Vibrational relaxation in N₂–N₂ collisions: the wrong velocity in Landau's exponent

The probability that a collision removes a vibrational quantum from a nitrogen molecule is set by an exponentially small matrix element, which Landau's method obtains from two action integrals. The attempt in section 2 is WRONG: it puts the initial velocity into the exponent, and its rates break detailed balance. The correct result is derived in section 5.

1. Model and conventions

Two N₂ molecules of a process gas collide along a line. One is a harmonic oscillator with bond extension y, angular frequency ω and reduced mass μ. The other is taken as rigid. With an atomic mass of 14 amu, μ = 7.0 amu and the reduced mass of the collision is m = 14 amu.

Let x be the distance between the centres of mass. The near atom of the oscillator moves by y/2, and the repulsion is taken as A exp[−(x − y/2)/L] with A > 0. To first order in y it is

V(x) + V(x) y/(2L), with V(x) = A exp(−x/L).

We assume a quantum ħω = 0.3 eV and a range L = 0.02 nm. Both are model parameters, so every number on this page belongs to the model. A change of A shifts the origin of x and leaves the probabilities unchanged.

There are two channels at the same total energy:

Channel 1: oscillator in its ground state, kinetic energy E₁ (the fast channel).
Channel 2: oscillator in its first excited state, kinetic energy E₂ = E₁ − ħω (the slow channel).

Far from the collision, channel j has speed vⱼ = √(2Eⱼ/m) and wave number kⱼ = mvⱼ/ħ. Its local momentum is pⱼ(x) = √(2·m·[Eⱼ − V(x)]), which vanishes at the turning point aⱼ. Relaxation (↓) is the passage 2 → 1, and excitation (↑) is 1 → 2. Limits of integrals are written ∫[from, to].

Let ψⱼ be the real scattering state in V, normalised to unit incoming flux, so that ψⱼ → (2/√vⱼ) sin(kⱼx + δⱼ) at large x. The oscillator matrix element of y is √(ħ/(2μω)). First-order perturbation theory in the coupling, which requires P ≪ 1, gives the probability per collision

P = g² |f₁₂|²/ħ², f₁₂ = ∫ ψ₁ V ψ₂ dx, g = √(ħ/(2μω))/(2L).   (1)

With β = 1/(kB T), the flux-weighted Maxwell average over the initial kinetic energy E is

⟨P⟩ = ∫[0, ∞] P(E) exp(−βE) β dE.   (2)

Each rate is ⟨P⟩ times a collision frequency common to both directions.

Landau's rule applies to two semiclassical states of an analytic potential. For E₁ > E₂ and σ ≫ 1 it gives, up to a prefactor,

|f₁₂| ~ exp(−σ), σ = (1/ħ) Im( ∫[a₁, x₀] p₁ dx − ∫[a₂, x₀] p₂ dx ).   (3)

Each pⱼ is positive to the right of its turning point and is continued through the upper half plane, so pⱼ = i|pⱼ| on the real axis to the left of it. The factor exp(−σ) is the modulus at x₀ of the term in ψ₁ψ₂ that carries the difference of the two WKB phases. That term shrinks as the contour is moved into the upper half plane, until the contour is held at a point x₀ where V is singular or p₁ = p₂. Among several such points, the one with the smallest σ dominates.

We write P = C exp(−2σ). The constant C is derived in equation (11) and is used in both calculations, so that the comparison isolates the exponent.

2. The attempt (WRONG)

Step 1. Locate x₀. The exponential has no singularity at finite x, and p₁² − p₂² = 2mħω rules out p₁ = p₂ there. The point x₀ therefore lies at Re x → −∞, where V diverges. We keep x₀ finite while forming the difference in (3) and take the limit afterwards.

Step 2. The two integrals in (3) are one function of energy, evaluated at E₁ and at E₂. Since ∂p/∂E = m/p and p vanishes at the turning point a, the derivative of that function is τ(E) = ∫[a, x₀] m dx/p. This is the complex time needed to travel from the turning point to x₀. Hence

σ = (1/ħ) ∫[E₂, E₁] Im τ(E) dE.   (4)

Step 3. The classical trajectory of energy E = mv²/2 that turns at t = 0 is

x(t) = L ln[(A/E) cosh²(vt/(2L))].

Along it V = E/cosh²(vt/(2L)). On the positive imaginary time axis V first diverges at

τ = iπL/v.   (5)

Step 4. The pair arrives with speed vᵢ, so put v = vᵢ in (5). The energy interval in (4) has width ħω, which gives σ = πωL/vᵢ and

P = C exp(−2πωL/vᵢ).   (W, wrong)

For relaxation vᵢ = v₂. For excitation vᵢ = v₁, and the probability is set to zero below the threshold E₁ = ħω.

Inserting (W) into (2) at T = 300 K gives the wrong answers

⟨P↓⟩ = 7.49 × 10⁻¹⁴ and ⟨P↑⟩ = 5.81 × 10⁻¹⁴.   (wrong)

3. The symptom

The matrix element in (1) is symmetric in its two states. At the same total energy the two directions must therefore have the same probability:

P↑(E₂ + ħω) = P↓(E₂).   (6)

Insert (6) into (2) and shift the integration variable of the upward average by ħω. The result is detailed balance,

⟨P↑⟩/⟨P↓⟩ = exp(−βħω).   (7)

The attempt fails both conditions. In place of (6) it gives

P↑/P↓ = exp[2πωL(1/v₂ − 1/v₁)].

At E₂ = 0.2 eV this ratio is 3.21 × 10⁵, where it should be 1.

In the thermal average, (W) gives the two directions the same integrand. Their ratio is then the fraction of one integral that lies above the threshold. At 300 K this fraction is 0.776, while (7) requires 9.12 × 10⁻⁶.

The upward and downward flows balance when the ratio of excited to ground-state population equals ⟨P↑⟩/⟨P↓⟩. Setting the wrong ratio equal to exp[−ħω/(kB Tvib)] gives a vibrational temperature Tvib = 1.4 × 10⁴ K in a gas at 300 K. Collisions would pass heat from cold translation to hotter vibration with no other change, against the second law of thermodynamics.

4. The faulty line

Step 4 is the faulty line. Equation (4) integrates over all energies between the two channels, and step 4 replaces the integrand by its value at one end. It takes the lower end for relaxation and the upper end for excitation, so a single matrix element receives two different values.

Because Im τ = πL/v falls as E rises, the integral lies between the two end-point estimates:

πωL/v₁ < σ < πωL/v₂.   (8)

The attempt thus makes relaxation too improbable and excitation too probable at every energy where both channels are open.

5. The mended derivation

The integral over energy. Keep steps 1 to 3 and carry out the integral in (4). Since dE = ħv dk, the speed cancels:

σ = (1/ħ) ∫[E₂, E₁] (πL/v) dE = πL(k₁ − k₂).

The same value follows directly from (3). Take x₀ real and to the left of both turning points, and define Sⱼ = (1/ħ) ∫[x₀, aⱼ] |pⱼ| dx. With the branch chosen in section 1, σ = S₂ − S₁. The substitution V = Eⱼ(1 + u²) turns the integrand into 2kⱼL u²/(1 + u²) and gives

Sⱼ = 2L[ √(κ² − kⱼ²) − kⱼ arccos(kⱼ/κ) ], κ = √(2·m·V(x₀))/ħ.

As x₀ → −∞, κ diverges and Sⱼ − 2Lκ tends to −πLkⱼ. The divergent term is common to both channels and cancels, leaving σ = πL(k₁ − k₂).

The result. Energy conservation reads k₁² − k₂² = 2mω/ħ. Dividing by k₁ + k₂ gives k₁ − k₂ = ω/v̄, where v̄ = (v₁ + v₂)/2. Therefore

P = C exp(−2πL|k₁ − k₂|) = C exp(−2πωL/v̄).   (9)

The speed in the exponent is the arithmetic mean of the initial and final speeds. Equation (9) is unchanged when the channels are exchanged, so it satisfies (6) and hence (7).

Carrying out the integral in (4) thus gives both directions one probability, where the end-point estimates of step 4 gave two. The figure shows (9) and the two cases of (W) against E₂, for ħω = 0.3 eV, L = 0.02 nm and the same constant C. The mended curve lies below the wrong excitation curve and above the wrong relaxation curve, as (8) requires, and both errors grow as E₂ falls.

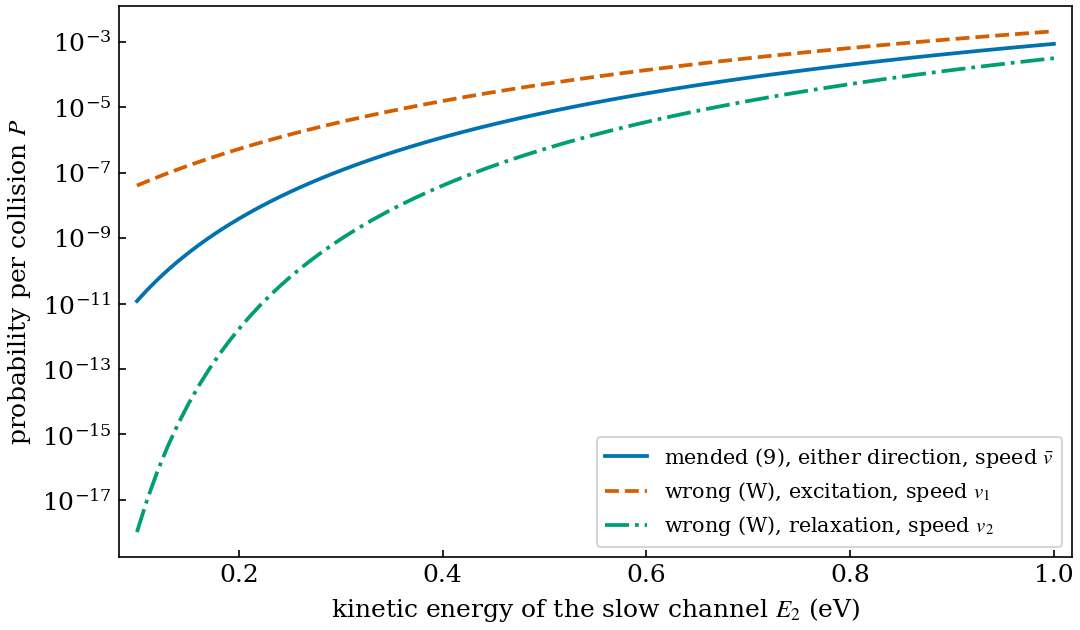

The prefactor. For this potential f₁₂ can also be found without the WKB approximation. Put z = (2L/ħ)√(2·m·V(x)) and qⱼ = 2kⱼL. The Schrödinger equation becomes the modified Bessel equation of order iqⱼ, and the solution that decays under the barrier is the Macdonald function K(iqⱼ, z). At small z this function oscillates in ln z with amplitude √(π/(qⱼ sinh πqⱼ)), so the state with unit flux is

ψⱼ = (2/√vⱼ) √(qⱼ sinh(πqⱼ)/π) K(iqⱼ, z).

Write s = π(q₁ + q₂)/2 and note that σ = π(q₁ − q₂)/2. We use V = ħ²z²/(8mL²), |dx| = 2L dz/z and the known integral

∫[0, ∞] z K(iq₁, z) K(iq₂, z) dz = π²(q₁² − q₂²)/(8 sinh s sinh σ).

Together they give

f₁₂ = (πħ/4)(q₁² − q₂²) √(sinh πq₁ sinh πq₂)/(sinh s sinh σ).   (10)

For πq₂ ≫ 1 and σ ≫ 1, each hyperbolic sine becomes half an exponential. With q₁² − q₂² = 8mωL²/ħ, equation (10) reduces to f₁₂ = 4πmωL² exp(−σ). This confirms Landau's exponent and fixes

C = (4πg mωL²/ħ)².   (11)

C does not depend on the collision energy. In the model g = 0.0789 and C = 1590.

The premises of (9) are a collinear collision, an exponential repulsion, a harmonic oscillator with linear coupling, P ≪ 1, 2πk₂L ≫ 1 and πL(k₁ − k₂) ≫ 1.

The Landau–Teller limit. Put η = ħω/E₂, so that v₁ = v₂√(1 + η). Then

2σ = (2πωL/v₂) × 2/(1 + √(1 + η)) = (2πωL/v₂)[1 − η/4 + O(η²)].

As η → 0 the two speeds merge, and the exponent tends to that of the Landau–Teller factor exp(−2πωL/v). A small η makes the relative error of the exponent small. The probability, however, responds to the absolute error of the exponent, so replacing v̄ by v₂ also requires

(2πωL/v₂)(η/4) = πħω²L/(mv₂³) ≪ 1.   (12)

6. The size of the error

A single collision. At E₂ = 0.2 eV the fast channel has E₁ = 0.50 eV, and 2πk₂L = 46.0.

Calculation | speed used (m/s) | 2σ | P
Mended, either direction | v̄ = 2143 | 26.7 | 3.91 × 10⁻⁹
Wrong, relaxation | v₂ = 1660 | 34.5 | 1.66 × 10⁻¹²
Wrong, excitation | v₁ = 2625 | 21.8 | 5.31 × 10⁻⁷

For relaxation the exponent is too large by 29 percent, and the probability is too small by a factor of 2360. The excitation probability is too large by a factor of 136.

The thermal average. Let R be the mended ⟨P↓⟩ divided by the wrong one. To compare the two integrals, change the variable in the mended one to ε = mv̄²/2. From v₁ − v₂ = ħω/(mv̄) it follows that

E₂ = ε − ħω/2 + (ħω)²/(16ε),

and E₂ = 0 corresponds to ε = ħω/4. Equations (2) and (9) then give

⟨P↓⟩ = C exp(βħω/2) ∫[ħω/4, ∞] w(ε) exp(−2πωL/v̄ − βε) β dε,

w(ε) = [1 − (ħω/(4ε))²] exp[−β(ħω)²/(16ε)].

Without the factor exp(βħω/2) and the weight w, and with the lower limit at zero, this is the wrong average. Since 0 ≤ w < 1, R is less than exp(βħω/2). By (8) it is greater than 1:

1 < R < exp(βħω/2).

The exponential under the integral peaks at the speed v* = (2πωL kB T/m)^(1/3), with energy ε* = mv*²/2. Taking w at this peak gives the estimate

R ≈ w(ε*) exp(βħω/2).   (13)

At v₂ = v* the left side of (12) equals βħω/2. For thermal rates, the condition for using the initial velocity is therefore ħω ≪ 2kB T, even when ε* is well above ħω.

The averages in the following table come from numerical integration of (2).

Quantity | 300 K | 1000 K | 2000 K
βħω | 11.6 | 3.48 | 1.74
ε* (eV) | 0.341 | 0.762 | 1.21
⟨P↓⟩, mended | 1.27 × 10⁻¹¹ | 1.55 × 10⁻⁷ | 1.47 × 10⁻⁵
⟨P↓⟩, wrong | 7.49 × 10⁻¹⁴ | 2.99 × 10⁻⁸ | 6.35 × 10⁻⁶
R | 170 | 5.19 | 2.32
Estimate (13) | 167 | 5.18 | 2.32
Bound exp(βħω/2) | 331 | 5.70 | 2.39
⟨P↑⟩/⟨P↓⟩, mended | 9.12 × 10⁻⁶ | 0.0308 | 0.175
⟨P↑⟩/⟨P↓⟩, wrong | 0.776 | 1.00 | 1.00
Wrong ⟨P↑⟩ over mended ⟨P↑⟩ | 501 | 6.26 | 2.46

The estimate (13) is within 5 percent of R at all three temperatures. Using (1) with the full matrix element (10) in place of (9) changes the mended averages by less than one part in a thousand. At the highest temperature the probability at v̄ = v* is 0.0013, so the premise P ≪ 1 holds at the peak of the integrand.

Keeping the wrong ⟨P↓⟩ and defining ⟨P↑⟩ through (7) would restore the ratio of the rates, but it would leave both too small by the factor R. A rescaled constant C cannot remove that factor, because R depends on temperature: between 300 K and 2000 K the attempt overstates the growth factor of ⟨P↓⟩ by a factor of 73.